# Point-group classification and symmetry-enforced nodes of even-parity gaps

A spin-singlet gap appears at the transition temperature $T_c$ in one irreducible representation of the point group of the crystal. That representation fixes planes and axes in momentum space on which the gap vanishes, whatever the detailed form of the interaction. The tetragonal group $D_{4h}$ and the hexagonal group $D_{6h}$ are treated together as $D_{nh}$, with $n=4$ or $6$.

## Premises and conventions

**P1. Normal state.** There is one spin-degenerate band $\xi(\mathbf k)$, measured from the Fermi level, without spin–orbit coupling, disorder or magnetic field. The lattice is primitive tetragonal or hexagonal, with period $c$ along the principal axis, and the space group is symmorphic with point group $G=D_{nh}$. The density of states per spin, $N_0$, is constant within a cutoff energy $\varepsilon_c$ of the Fermi level. Brackets $\langle\dots\rangle$ denote the Fermi-surface average with weight $dS/|\mathbf v_F|$, normalised to $\langle1\rangle=1$. This weight is invariant under $G$.

**P2. Pairs.** Electrons at $\mathbf k$ and $-\mathbf k$ form spin singlets, so that Fermi statistics requires $\Delta(-\mathbf k)=\Delta(\mathbf k)$. The gap is continuous on the Fermi surface, periodic in the reciprocal lattice, independent of $\xi$ for $|\xi|<\varepsilon_c$ and zero outside this shell. An operation $g$ of $G$ acts on it as on a scalar function:

$$(U_g\Delta)(\mathbf k)=\Delta(g^{-1}\mathbf k).$$

The quasiparticle energy is $E=\sqrt{\xi^2+|\Delta|^2}$. A node is a point of the Fermi surface at which $\Delta=0$, and hence $E=0$.

**P3. Interaction.** The pair interaction $V$ defines the dimensionless kernel $\Lambda(\mathbf k,\mathbf k')=-N_0V(\mathbf k,\mathbf k')$, which is positive for attraction. It is real, continuous, symmetric, even in each argument, and invariant: $\Lambda(g\mathbf k,g\mathbf k')=\Lambda(\mathbf k,\mathbf k')$. The operator $(\Lambda f)(\mathbf k)=\langle\Lambda(\mathbf k,\mathbf k')f(\mathbf k')\rangle_{\mathbf k'}$ has a positive largest eigenvalue $\lambda$. Pairing is treated in BCS mean-field theory in the weak-coupling limit $k_BT_c/\varepsilon_c\to0$.

**P4. No accidental degeneracy.** The eigenvalue $\lambda$ is not shared by two different irreducible subspaces of $G$.

**P5. Cylinder.** For counting nodes, the Fermi surface is a cylinder, possibly warped, that surrounds the $k_z$ axis and does not touch the side faces of the Brillouin zone. Its points are labelled one to one by the azimuth $\varphi$ and by $z=k_zc$, with $z$ taken modulo $2\pi$.

The $x$ axis lies along a primitive lattice vector of the basal plane. The group is generated by the rotation $C:\varphi\to\varphi+2\pi/n$, the vertical mirror $M:\varphi\to-\varphi$, and the inversion $I:(\varphi,z)\to(\varphi+\pi,-z)$. In a one-dimensional representation the eigenvalues of $U_C$ and $U_M$ are written $\chi_C$ and $\chi_M$. Of the two $B$ representations, $B_{1g}$ is the one that is even under the twofold rotation about $x$.

## Statement

**1. Classification.** The gap that appears at $T_c$ belongs to one irreducible even-parity representation of $G$, the one carried by the eigenfunctions of $\lambda$. With Euler's constant $\gamma$,

$$k_BT_c=\frac{2e^{\gamma}}{\pi}\,\varepsilon_c\,e^{-1/\lambda}.\tag{1}$$

**2. Node rule.** If $U_g\Delta=\chi\Delta$ with $\chi\ne1$, then $\Delta$ vanishes at every $\mathbf k$ that $g$ leaves fixed up to a reciprocal lattice vector. In particular, a gap that is odd under a mirror vanishes on the mirror plane.

**3. Line nodes on the cylinder.** The even-parity representations and their enforced line nodes are those of the two tables. The two horizontal lines, where present, lie at $z=0$ and $z=\pi$. For a doublet, the entries count the nodes common to all its members.

Group $D_{4h}$:

| Representation | $\chi_C,\chi_M$ | Basis on the cylinder | Polynomial form | Vertical lines | Horizontal lines |
|---|---|---|---|---|---|
| $A_{1g}$ | $+,+$ | $1$ | $1$ | 0 | 0 |
| $A_{2g}$ | $+,-$ | $\sin4\varphi$ | $k_xk_y(k_x^2-k_y^2)$ | 8 | 0 |
| $B_{1g}$ | $-,+$ | $\cos2\varphi$ | $k_x^2-k_y^2$ | 4 | 0 |
| $B_{2g}$ | $-,-$ | $\sin2\varphi$ | $k_xk_y$ | 4 | 0 |
| $E_g$ | doublet | $(\cos\varphi,\sin\varphi)\sin z$ | $(k_xk_z,\,k_yk_z)$ | 0 | 2 |

Group $D_{6h}$:

| Representation | $\chi_C,\chi_M$ | Basis on the cylinder | Polynomial form | Vertical lines | Horizontal lines |
|---|---|---|---|---|---|
| $A_{1g}$ | $+,+$ | $1$ | $1$ | 0 | 0 |
| $A_{2g}$ | $+,-$ | $\sin6\varphi$ | $k_xk_y(3k_x^2-k_y^2)(k_x^2-3k_y^2)$ | 12 | 0 |
| $B_{1g}$ | $-,-$ | $\sin3\varphi\,\sin z$ | $k_yk_z(3k_x^2-k_y^2)$ | 6 | 2 |
| $B_{2g}$ | $-,+$ | $\cos3\varphi\,\sin z$ | $k_xk_z(k_x^2-3k_y^2)$ | 6 | 2 |
| $E_{1g}$ | doublet | $(\cos\varphi,\sin\varphi)\sin z$ | $(k_xk_z,\,k_yk_z)$ | 0 | 2 |
| $E_{2g}$ | doublet | $(\cos2\varphi,\sin2\varphi)$ | $(k_x^2-k_y^2,\,2k_xk_y)$ | 0 | 0 |

**4. The $E_{2g}$ doublet of $D_{6h}$.** Just below $T_c$ the free energy is lowest for the two chiral members, which transform like $e^{\pm2i\varphi}$ and have no enforced node on the cylinder. A real member has at least four zeros on each cross-section of the cylinder. To leading order in $T_c-T$ it gains $2/3$ of the condensation energy of a chiral member.

## Proof

### Step 1. The transition is an eigenvalue problem

Under P1–P3 the BCS gap equation reads

$$\Delta=\Lambda\,(w\Delta),\qquad w(u,T)=\int_0^{\varepsilon_c}\frac{\tanh\!\big(\sqrt{\xi^2+u}/2k_BT\big)}{\sqrt{\xi^2+u}}\,d\xi,\tag{2}$$

where $w$ is evaluated at $u=|\Delta(\mathbf k)|^2$. Put $L(T)=w(0,T)$. Since $\tanh x/x$ decreases for $x>0$, we have $0<w\le L$.

With the scalar product $(f_1,f_2)=\langle f_1^*f_2\rangle$, a continuous real symmetric kernel defines a compact self-adjoint operator. By the spectral theorem its eigenvalues are real, and the eigenspace $W$ of $\lambda$ has finite dimension. The scalar product of (2) with $w\Delta$ gives

$$\langle w|\Delta|^2\rangle=(w\Delta,\Lambda\,w\Delta)\le\lambda\langle w^2|\Delta|^2\rangle\le\lambda L\,\langle w|\Delta|^2\rangle .$$

A nonzero solution therefore requires $\lambda L(T)\ge1$. The function $L$ falls monotonically from infinity to zero as $T$ rises, so there is no such solution above the temperature $T_c$ defined by

$$\lambda L(T_c)=1.\tag{3}$$

At this temperature the linearised equation $\Delta=L\,\Lambda\Delta$ is solved by the functions in $W$.

To evaluate $L$, set $x=\xi/2k_BT$ and $X=\varepsilon_c/2k_BT$, and integrate by parts. With the integral $\int_0^\infty\ln x\,\operatorname{sech}^2x\,dx=-\ln(4e^\gamma/\pi)$, the limit of large $X$ is

$$L=\tanh X\,\ln X-\int_0^X\frac{\ln x}{\cosh^2x}\,dx\;\to\;\ln\frac{2e^\gamma\varepsilon_c}{\pi k_BT}.\tag{4}$$

Equations (3) and (4) give (1).

### Step 2. The eigenspace carries one representation

The operators $U_g$ are unitary because the Fermi-surface weight is invariant. Using first the invariance of the kernel and then the substitution $\mathbf k''=g\mathbf k'$,

$$(U_g\Lambda f)(\mathbf k)=\langle\Lambda(\mathbf k,g\mathbf k')f(\mathbf k')\rangle_{\mathbf k'}=\langle\Lambda(\mathbf k,\mathbf k'')f(g^{-1}\mathbf k'')\rangle_{\mathbf k''}=(\Lambda U_gf)(\mathbf k).$$

Thus $U_g$ commutes with $\Lambda$ and maps $W$ into itself. A unitary representation of a finite group is a direct sum of irreducible ones, so $W$ is such a sum.

Suppose that $W$ contained several irreducible parts, and let $\Pi$ be the orthogonal projector on one of them. The operator $\Lambda+\epsilon\Pi$ still commutes with every $U_g$, but it separates that part from the others by $\epsilon$. Symmetry therefore does not enforce such a coincidence, and P4 excludes it. Hence $W$ is irreducible. The kernel is even in $\mathbf k$, so $U_I=1$ on $W$. This proves statement 1.

### Step 3. The even-parity representations

With $U_I=1$, a representation is fixed by $U_C$ and $U_M$, which obey

$$U_C^n=1,\qquad U_M^2=1,\qquad U_CU_M=U_MU_C^{-1}.$$

In an irreducible space choose an eigenfunction $\psi$ of $U_C$. The first relation gives

$$U_C\psi=e^{-2\pi im/n}\psi$$

with an integer $m$ defined modulo $n$. By the third relation, $U_M\psi$ is an eigenfunction with $m$ replaced by $-m$. The span of $\psi$ and $U_M\psi$ is invariant under both generators, so it is the whole irreducible space. Two cases arise.

- For $m=0$ or $m=n/2$, the operator $U_C$ equals $+1$ or $-1$ on the whole span. An eigenfunction of $U_M$ then spans an invariant space by itself. This gives four one-dimensional representations, with $\chi_C=\pm1$ and $\chi_M=\pm1$.
- For $m=\pm1,\dots,\pm(n/2-1)$, the functions $\psi$ and $U_M\psi$ have different eigenvalues of $U_C$ and are interchanged by $U_M$. No combination spans an invariant line, so they form a doublet. There is one doublet for $n=4$ and there are two for $n=6$.

The list is complete by construction. To realise it, note that $U_Ce^{im\varphi}=e^{-2\pi im/n}e^{im\varphi}$, while $\cos m\varphi$ is even and $\sin m\varphi$ is odd under $M$. Inversion multiplies both by $(-1)^m$. For odd $m$, even parity therefore requires a factor that is odd and periodic in $z$, such as $\sin z$.

The choices $m=0$ and $m=n$ give the bases of $A_{1g}$ and $A_{2g}$. The choice $m=n/2$ gives the two $B$ representations, and the intermediate values give the doublets. The polynomial forms follow, up to constant factors, from $(k_x+ik_y)^m=k_\perp^me^{im\varphi}$, where $k_\perp$ is the distance from the axis, and from $\sin z\to k_zc$ at small $z$.

Harmonics whose indices differ by a multiple of $n$ have the same eigenvalue of $U_C$, so the interaction can mix them. A tabulated basis function represents the symmetry of the gap, while the kernel determines its shape.

### Step 4. The node rule

Let $g^{-1}\mathbf k=\mathbf k+\mathbf K$, with $\mathbf K$ a reciprocal lattice vector or zero, and let $U_g\Delta=\chi\Delta$. Periodicity gives

$$\chi\,\Delta(\mathbf k)=\Delta(g^{-1}\mathbf k)=\Delta(\mathbf k+\mathbf K)=\Delta(\mathbf k).$$

Hence

$$(1-\chi)\,\Delta(\mathbf k)=0,\tag{5}$$

which proves statement 2.

The rule carries over to the nonlinear equation. Unitarity gives $|\chi|=1$, so $|\Delta|^2$ and $w$ are invariant under $g$. Since $U_g$ commutes with $\Lambda$,

$$U_g\,\Lambda(w\Delta)=\Lambda(w\,U_g\Delta)=\chi\,\Lambda(w\Delta).$$

Equation (2) thus maps functions with the eigenvalue $\chi$ into functions with the same eigenvalue. The harmonics that it generates below $T_c$ obey (5) as well, and the nodes persist along any branch of solutions that keeps this symmetry.

### Step 5. Counting the lines

**Vertical mirrors.** The $n$ vertical mirrors are $M_j=C^jM$, with $j=0,\dots,n-1$. The mirror $M_j$ sends $\varphi$ to $2\pi j/n-\varphi$. On the cylinder it fixes the two lines $\varphi=\pi j/n$ and $\varphi=\pi j/n+\pi$. In a one-dimensional representation its eigenvalue is

$$\chi(M_j)=\chi_C^{\,j}\,\chi_M.\tag{6}$$

Each mirror with eigenvalue $-1$ contributes two line nodes by (5). The four sign pairs $(\chi_C,\chi_M)$ give:

- $(+,+)$: no odd mirror and no enforced vertical line.
- $(+,-)$: all $n$ mirrors are odd, giving $2n$ lines at the multiples of $\pi/n$.
- $(-,+)$: the mirrors with odd $j$ are odd, giving $n$ lines at the odd multiples of $\pi/n$.
- $(-,-)$: the mirrors with even $j$ are odd, giving $n$ lines at the even multiples of $\pi/n$.

The counts are 0, 8, 4, 4 for $n=4$ and 0, 12, 6, 6 for $n=6$.

**Horizontal mirror.** The reflection $z\to-z$ is $M_z=IC^{n/2}$. On an even-parity representation it acts as

$$U_{M_z}=U_C^{n/2}=(-1)^m.\tag{7}$$

The sign is the same for $m$ and $-m$, so it applies to every member of a doublet. The mirror fixes the plane $z=0$. It also fixes the plane $z=\pi$, because $k_z=\pi/c$ and $k_z=-\pi/c$ differ by a reciprocal lattice vector. Every representation with odd $m$ therefore has two horizontal line nodes. These are $E_g$ in $D_{4h}$, and $B_{1g}$, $B_{2g}$ and $E_{1g}$ in $D_{6h}$.

The twofold rotation about $x$ is $MM_z$, with eigenvalue $(-1)^{n/2}\chi_M$ in a $B$ representation. The label $B_{1g}$ thus belongs to $\chi_M=+1$ for $n=4$ and to $\chi_M=-1$ for $n=6$.

**No further lines are enforced.** The tabulated one-dimensional basis functions vanish on the lines just counted and nowhere else. The doublet member $e^{i\varphi}\sin z$ has the two horizontal lines as its whole zero set, and $e^{2i\varphi}$ has no zero. Each of these functions is a leading eigenfunction of an admissible kernel, namely $\lambda$ times the projector on its tabulated representation. This proves statement 3.

A particular member of a doublet can have additional enforced nodes. In $E_g$, the member $\cos\varphi\,\sin z$ is odd under $\varphi\to\pi-\varphi$, which adds two vertical lines at $\varphi=\pm\pi/2$.

### Step 6. The state selected within $E_{2g}$

Let $n=6$ and $m=2$, and put $\omega=e^{2\pi i/3}$. Choose $\psi$ in $W$ with $U_C\psi=\omega^{-1}\psi$ and $\langle|\psi|^2\rangle=1$. Because the kernel is real, $\psi^*$ also lies in $W$. It has the same eigenvalue $\omega$ as $U_M\psi$, so the phase of $\psi$ can be chosen to make $U_M\psi=\psi^*$. The general member of the doublet is

$$\Delta=\eta_+\psi+\eta_-\psi^*.\tag{8}$$

All such combinations have the same $T_c$, so the choice among them falls to the nonlinear term of (2).

To find this term, use the Matsubara expansion with the energies $\nu_l=(2l+1)\pi k_BT$:

$$\frac{\tanh(E/2k_BT)}{E}=4k_BT\sum_{l=0}^\infty\frac1{\nu_l^2+E^2}.$$

Insert $E^2=\xi^2+u$ and expand to first order in $u$. At weak coupling the $\xi$ integral of the first-order term extends to infinity, with $\int_0^\infty(\nu^2+\xi^2)^{-2}d\xi=\pi/4\nu^3$. Since $\sum_l(2l+1)^{-3}=7\zeta(3)/8$,

$$w=L-bu+O(u^2),\qquad b=\frac{7\zeta(3)}{8\pi^2(k_BT)^2}.\tag{9}$$

Equation (2) becomes $(1-L\Lambda)\Delta=-b\,\Lambda(|\Delta|^2\Delta)$ through third order. Near $T_c$ the operator $1-L\Lambda$ is invertible on the complement of $W$. Components of $\Delta$ outside $W$ are therefore of third order in $\eta_\pm$ and enter the free energy at sixth order.

For $\Delta$ in $W$, the BCS free-energy density relative to the normal state is

$$F=N_0\Big\langle\frac{|\Delta|^2}{\lambda}-\int_0^{|\Delta|^2}w(u,T)\,du\Big\rangle .$$

By (3) and (4), $1/\lambda-L=\ln(T/T_c)$, which equals $-\tau$ to first order in $\tau=1-T/T_c$. With $b$ taken at $T_c$, the expansion to fourth order is

$$F=N_0\Big[-\tau\langle|\Delta|^2\rangle+\frac b2\langle|\Delta|^4\rangle\Big].\tag{10}$$

Symmetry determines the averages. The rotation $U_C$ multiplies $\psi^p\psi^{*q}$ by $\omega^{q-p}$ and leaves its average unchanged, so the average vanishes unless $p-q$ is a multiple of 3. In particular,

$$\langle\psi^2\rangle=\langle|\psi|^2\psi^2\rangle=\langle\psi^4\rangle=0.$$

Write $S=|\eta_+|^2+|\eta_-|^2$ and $Q=\langle|\psi|^4\rangle$. From (8),

$$|\Delta|^2=S|\psi|^2+\eta_+\eta_-^*\,\psi^2+\eta_+^*\eta_-\,\psi^{*2}.$$

Averaging this expression and its square gives $\langle|\Delta|^2\rangle=S$ and $\langle|\Delta|^4\rangle=Q\,(S^2+2|\eta_+\eta_-|^2)$. Hence

$$F=N_0\Big[-\tau S+\frac{bQ}{2}\big(S^2+2|\eta_+\eta_-|^2\big)\Big].\tag{11}$$

Since $bQ>0$, the minimum at fixed $S$ has $\eta_+\eta_-=0$, whatever the shape of $\psi$. The gap is then proportional to $\psi$ or to $\psi^*$; these are the chiral states. Time reversal, $\Delta\to\Delta^*$, interchanges the two, so each of them breaks it. Minimising over $S$ for $\tau>0$ gives

$$S=\frac{\tau}{bQ},\qquad F_{\rm chiral}=-\frac{N_0\tau^2}{2bQ}.\tag{12}$$

For $|\eta_+|=|\eta_-|$ the gap is real up to a constant phase. Then $|\eta_+\eta_-|^2=S^2/4$, the quartic term is multiplied by $3/2$, and the minimum over $S$ is

$$F_{\rm real}=-\frac{N_0\tau^2}{3bQ}=\frac23F_{\rm chiral}.\tag{13}$$

### Step 7. Nodes of the $E_{2g}$ members

**Chiral members.** A vertical mirror turns $\psi$ into a multiple of $\psi^*$, and $U_{M_z}=+1$ by (7), so no mirror enforces a node. The rotation $C$ has the eigenvalue $\omega^{\mp1}\ne1$ and fixes the axis $k_x=k_y=0$. By (5), a Fermi surface that crosses this axis has point nodes there. The cylinder does not meet the axis, and the example $e^{2i\varphi}$ shows that a chiral gap can be free of nodes on it.

**Real members.** Because $1+\omega+\omega^2=0$, every member of the doublet obeys

$$\Delta(\varphi,z)+\Delta(\varphi+\pi/3,z)+\Delta(\varphi+2\pi/3,z)=0.\tag{14}$$

At fixed $z$, a real member therefore either vanishes identically or takes both signs. It also has period $\pi$ in $\varphi$, since $U_C^3=1$. By continuity it has at least two zeros per period, and so at least four on each cross-section. This completes the proof of statement 4.

Whether these zeros are pinned depends on the member. The function $\operatorname{Im}\psi$ is odd under $M_0$ and $M_3$, so it vanishes at the multiples of $\pi/2$. The function $\operatorname{Re}\psi$ is sent by $M_j$ to $\operatorname{Re}(\omega^{-j}\psi)$. No power of $\omega$ equals $-1$, so $\operatorname{Re}\psi$ is odd under no mirror, and the kernel sets the positions of its zeros.

## Numerical illustration: a hexagonal layered metal

Consider a model layered metal with point group $D_{6h}$, a circular Fermi cylinder and a constant Fermi speed. Take the kernel

$$\Lambda=\lambda_0+2\lambda_2\cos2(\varphi-\varphi')+2\lambda_4\cos4(\varphi-\varphi')+2\lambda_{24}\big[\cos(2\varphi+4\varphi')+\cos(4\varphi+2\varphi')\big].$$

The last term is invariant under a common rotation by $\pi/3$, which shifts both of its arguments by $2\pi$. The kernel satisfies P3. The assumed model parameters are $\lambda_0$ = 0.15, $\lambda_2$ = 0.22, $\lambda_4$ = 0.1, $\lambda_{24}$ = 0.04 and $\varepsilon_c$ = 10 meV. All results below are those of this model.

**Representation and $T_c$.** The constant function belongs to $A_{1g}$ and has the eigenvalue $\lambda_0$. On the pair $(e^{2i\varphi},e^{-4i\varphi})$, and likewise on its complex conjugate, the kernel acts as the matrix

$$\begin{pmatrix}\lambda_2&\lambda_{24}\\ \lambda_{24}&\lambda_4\end{pmatrix},\qquad\text{with eigenvalues}\quad\lambda_\pm=\frac{\lambda_2+\lambda_4}{2}\pm\sqrt{\frac{(\lambda_2-\lambda_4)^2}{4}+\lambda_{24}^2}.$$

Functions orthogonal to these five have eigenvalue zero. The two $E_{2g}$ doublets have $\lambda_+$ = 0.232 and $\lambda_-$ = 0.0879. Since $\lambda_+$ exceeds both $\lambda_0$ and $\lambda_-$, P4 holds and the transition is into $E_{2g}$. Equation (1) with $\lambda=\lambda_+$ gives $T_c$ = 1.77 K, so that $\varepsilon_c/k_BT_c$ = 65.5.

The leading eigenfunction is

$$\psi=\frac{e^{2i\varphi}+re^{-4i\varphi}}{\sqrt{1+r^2}},\qquad r=\frac{\lambda_+-\lambda_2}{\lambda_{24}},$$

with $r$ = 0.303. It follows that

$$|\psi|^2=1+\frac{2r}{1+r^2}\cos6\varphi,\qquad Q=1+\frac{2r^2}{(1+r^2)^2},$$

and $Q$ = 1.15.

**Real members.** The member $\operatorname{Im}\psi$ is proportional to $\sin2\varphi\,(1-2r\cos2\varphi)$. Since $0<r<1/2$, its zeros are the four mirror-enforced lines at the multiples of $\pi/2$.

The member $\operatorname{Re}\psi$ is proportional to $\cos2\varphi+r\cos4\varphi$. With $y=\cos2\varphi$, its zeros obey $2ry^2+y-r=0$. One root lies below $-1$, and the other gives

$$\cos2\varphi_0=\frac{\sqrt{1+8r^2}-1}{4r}.$$

The four lines lie at $\pm\varphi_0$ and $\pi\pm\varphi_0$, with $\varphi_0$ = 37.4°. They are displaced by 7.6° from the diagonals, where $\cos2\varphi$ vanishes. The diagonals are mirror planes of $D_{4h}$, where they pin the nodes of $B_{1g}$, but they are not mirror planes of $D_{6h}$.

**The chiral state.** The state of lowest free energy has $|\Delta|=\sqrt S\,|\psi|$. Its extreme values are

$$|\Delta|_{\max}=\sqrt S\,\frac{1+r}{\sqrt{1+r^2}},\qquad|\Delta|_{\min}=\sqrt S\,\frac{1-r}{\sqrt{1+r^2}},$$

reached at the even and odd multiples of $\pi/6$, respectively. At $T/T_c$ = 0.99, equation (12) gives, to leading order in $\tau$, $\sqrt S$ = 0.0435 meV. The gap then ranges from 0.0290 meV to 0.0543 meV around the cylinder. It has sixfold symmetry in modulus and no node, with a ratio of minimum to maximum of $(1-r)/(1+r)$ = 0.535.

The contrast found in Step 7 between chiral and real members is seen in the figure, which shows $|\psi|$, $\operatorname{Re}\psi$ and $\operatorname{Im}\psi$ over half the circumference of the cylinder for $r$ = 0.303. The member $\operatorname{Im}\psi$ vanishes on the mirror planes at the multiples of $\pi/2$, whereas $\operatorname{Re}\psi$ vanishes at $\varphi_0$ = 37.4° and at $\pi-\varphi_0$, positions set by the kernel. The two never vanish together, so the chiral modulus $|\psi|$ oscillates with period $\pi/3$ without reaching zero.

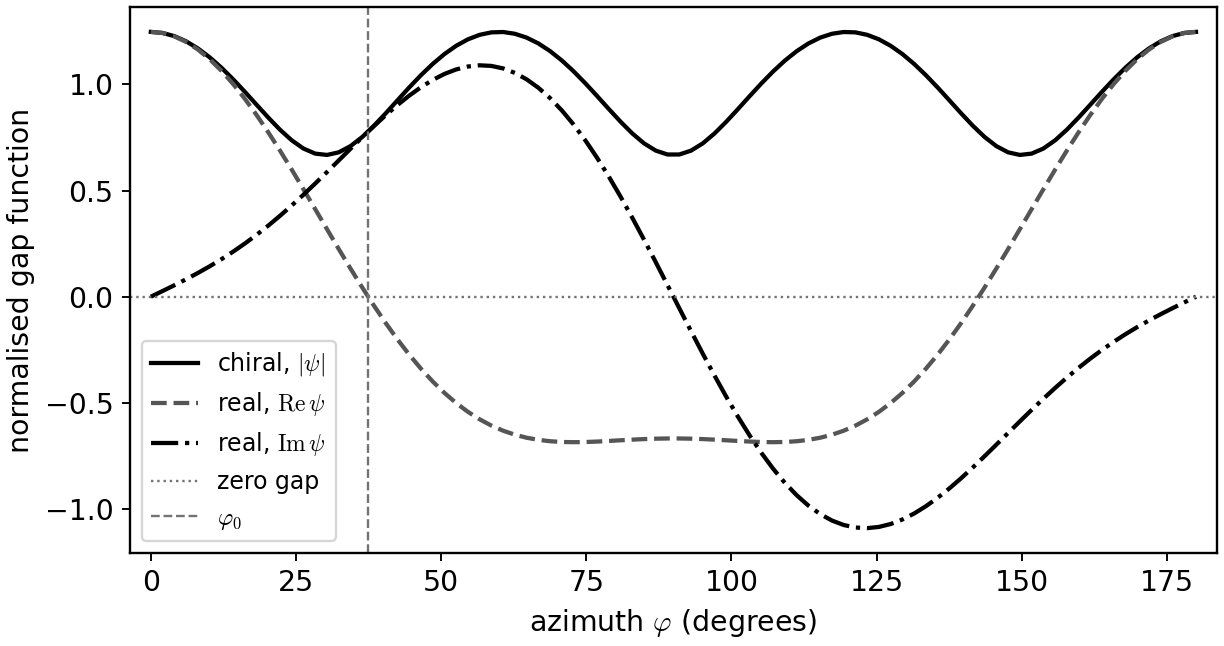

